CAPTURE RATE AT A FIXED FALSE-COUNT BUDGET: LIMITS AND SCALING

RESULT

An actinic dark-field image of a Mo/Si mask blank is modelled as M defect-free pixels with independent Gaussian noise of standard deviation σ about a subtracted background. A pixel is flagged when its reading exceeds tσ. A defect adds a signal S ≥ 0 to one further pixel with the same noise. F is the mean number of false counts per blank, with 0 < F < M.

Write φ(x) = exp(−x²/2)/√(2π), Φ for the standard normal distribution function, Q = 1 − Φ, and z(p) for the upper-tail quantile, Q(z(p)) = p. Then

t = z(F/M),  P = Φ(S/σ − t),

where P is the capture probability. The signal needed for a demanded P ≥ F/M is

S_P = σ (t + q),  q = z(1 − P).

At fixed σ and P, S_P/σ divided by √(2 ln(M/F)) tends to 1 as M/F → ∞.

DIMENSIONAL ANALYSIS

S and σ share one unit, so they enter P through s = S/σ. M and F are pure numbers and enter through F/M alone. Hence P depends on two groups, s and F/M. Multiplying the inspected area and the budget by the same factor leaves P unchanged. A change of F/M shifts the curve P(s) along s without changing its shape: the rise from P = 1/10 to P = 9/10 takes 2.56 σ at every budget with F/M ≤ 1/10.

Compared with the capture curve at M/F = 10³, those at M/F = 10⁶ and 10¹⁵ lie at stronger signals but rise equally steeply. Each curve shows P against s at fixed M/F, and the horizontal lines at P = 1/10 and P = 9/10 bound the rise.

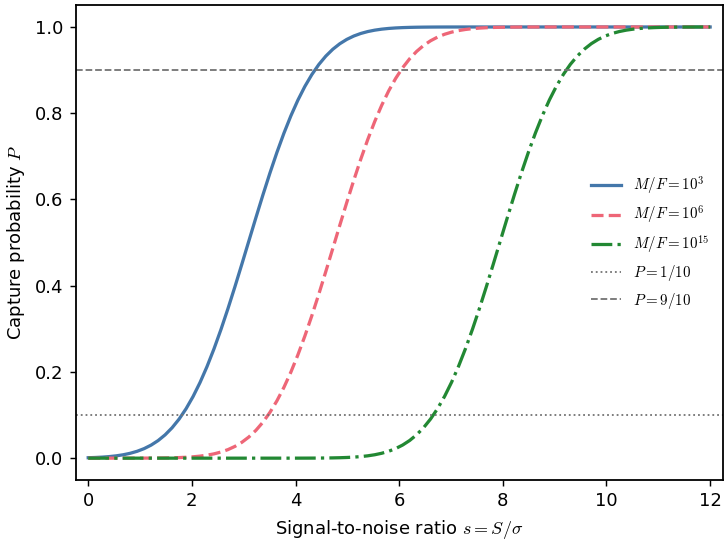

REGIMES

Let L = ln(M/F).

1. Tight budget, L → ∞:
t = √(2L) − ln(4πL)/(2√(2L)) + o(1/√L).

2. Loose budget, F/M → 1/2: with u = √(2π)(1/2 − F/M),
t = u + u³/6 + O(u⁵).
Beyond F/M = 1/2 the threshold is negative, since z(1 − p) = −z(p).

3. Weak signal, s → 0 at fixed t:
P = F/M + φ(t)s + tφ(t)s²/2 + O(s³).

4. Signal near threshold, d = s − t → 0:
P = 1/2 + (d − d³/6)/√(2π) + O(d⁵).

5. Strong signal, d → ∞:
1 − P = (φ(d)/d)[1 − 1/d² + O(1/d⁴)].

6. Frame averaging: if N frames with independent noise σ₁ are averaged before one thresholding, σ = σ₁/√N and the required number for P > F/M is N_P = (σ₁/S)²(t + q)², rounded up. For L → ∞ at fixed P,
(t + q)² = 2L + 2q√(2L) − ln(4πL) + q² + o(1).
For P ≠ 1/2 the leading correction is 2q√(2L), of order √L.

7. Pixel pitch a: let the inspected area A be fixed, M = A/a², the noise variance be proportional to a², and the defect signal stay within one pixel. At fixed F and P, with t + q > 0,
d ln S_P/d ln a = 1 − 2m(t)/(t + q),  m(t) = Q(t)/φ(t).
The exponent tends to 1 as a → 0.

CROSSOVERS

Loose to tight budget: the relative correction t²/6 of the central series for 1/2 − Q equals the relative correction 1/t² of the tail series for Q at t = 6^(1/4), which is F/M = 0.0588. The same criterion separates regimes 4 and 5 at d = 6^(1/4).

False-count floor to signal: at S = σ/t the capture probability tends to e times the floor F/M as t → ∞.

Miss to capture: P = 1/2 at S = tσ.

Threshold to capture margin: q = t when 1 − P = F/M. For a larger permitted miss probability, the threshold is the larger part of S_P.

Pixel pitch: for P = 1/2 the exponent in regime 7 changes sign at F/M = 0.117. Below this value a smaller pitch lowers the needed signal; between it and 1/2 a smaller pitch raises it as long as F/M stays above 0.117.

NUMBERS FOR A MODEL BLANK

Take a square field of side 140 mm, a pixel pitch of 0.5 µm referred to the blank, F = 1 and a demanded P = 0.95. Then M = 7.84 × 10¹⁰, t = 6.67 and S_P = 8.32 σ. The threshold supplies 6.67 σ of this and the capture margin 1.64 σ.

Thresholds from the quantile, from √(2L), and from the two-term form of regime 1:

M/F = 10³: 3.09; 3.72; 3.12
M/F = 10⁶: 4.75; 5.26; 4.77
M/F = 7.84 × 10¹⁰ (model blank): 6.67; 7.08; 6.68
M/F = 10¹⁵: 7.94; 8.31; 7.95

Tightening the blank's budget tenfold raises the threshold by less than 0.338 σ.

Assume a single-frame noise of 20 counts and a defect signal of 60 counts. One frame captures this defect with probability 1.21 × 10⁻⁴. The demanded capture needs N = 8 averaged frames, which give P = 0.965.

Under the premises of regime 7, halving the pitch multiplies M by 4, raises t to 6.87, and multiplies the needed signal by 0.512.

PROOFS

Threshold and capture. Each defect-free pixel exceeds tσ with probability Q(t). The mean number of false counts is therefore MQ(t); setting it to F gives t = z(F/M). A defect pixel reads S + σn with n standard normal, and exceeds tσ when n > t − s. Its probability is Q(t − s) = Φ(s − t). Solving Φ(s − t) = P gives s = t + z(1 − P).

Tail series. Since φ′(x) = −xφ(x), repeated integration by parts for t > 0 gives

Q(t) = φ(t)/t − φ(t)/t³ + 3∫ₜ^∞ φ(x)/x⁴ dx.

The last integral is positive and less than φ(t)/t⁵, because φ(x)/x⁴ = xφ(x)/x⁵ ≤ xφ(x)/t⁵. This proves regime 5 with d in place of t. Stopping after the first integration by parts gives Q(t) < φ(t)/t.

Tight budget. Taking −ln of Q(t) = F/M gives

L = t²/2 + ½ ln(2πt²) + O(1/t²).

Thus t²/(2L) → 1, and ln(2πt²) may be replaced by ln(4πL) + o(1). This gives t² = 2L − ln(4πL) + o(1). Expanding the square root gives regime 1; expanding (t + q)² gives regime 6. Because q is fixed, the ratio of t + q to √(2L) tends to 1.

Loose budget and threshold region. Integrating φ(x) = (1 − x²/2 + …)/√(2π) from 0 gives 1/2 − Q(t) = (t − t³/6 + …)/√(2π). Hence u = t − t³/6 + O(t⁵), whose inversion is regime 2. The same integral with upper limit d gives regime 4.

Weak signal. The first two derivatives of Φ(s − t) with respect to s are φ(s − t) and (t − s)φ(s − t). Their values at s = 0 give regime 3. For s = 1/t and t → ∞, the tail series gives

Q(t − s)/Q(t) → lim exp(ts − s²/2) · t/(t − s) = e.

Budget and pitch. Differentiating L = −ln Q(t) gives dL/dt = φ(t)/Q(t), so dt/dL = m(t). Since m′(t) = tm(t) − 1, the bound m(t) < 1/t makes m decrease for t > 0. Integration over L then shows that a k-fold tighter budget, k > 1, raises t by less than m(t) ln k, with m taken at the initial t.

With M = A/a², dL/d ln a = −2 and dt/d ln a = −2m(t). Since σ is proportional to a, differentiating ln[a(t + q)] gives the exponent in regime 7. As a → 0, t → ∞ and m(t) → 0, so the exponent tends to 1. For P = 1/2, q = 0 and the sign changes where t = 2m(t). This root is unique for t > 0 because t increases and m decreases.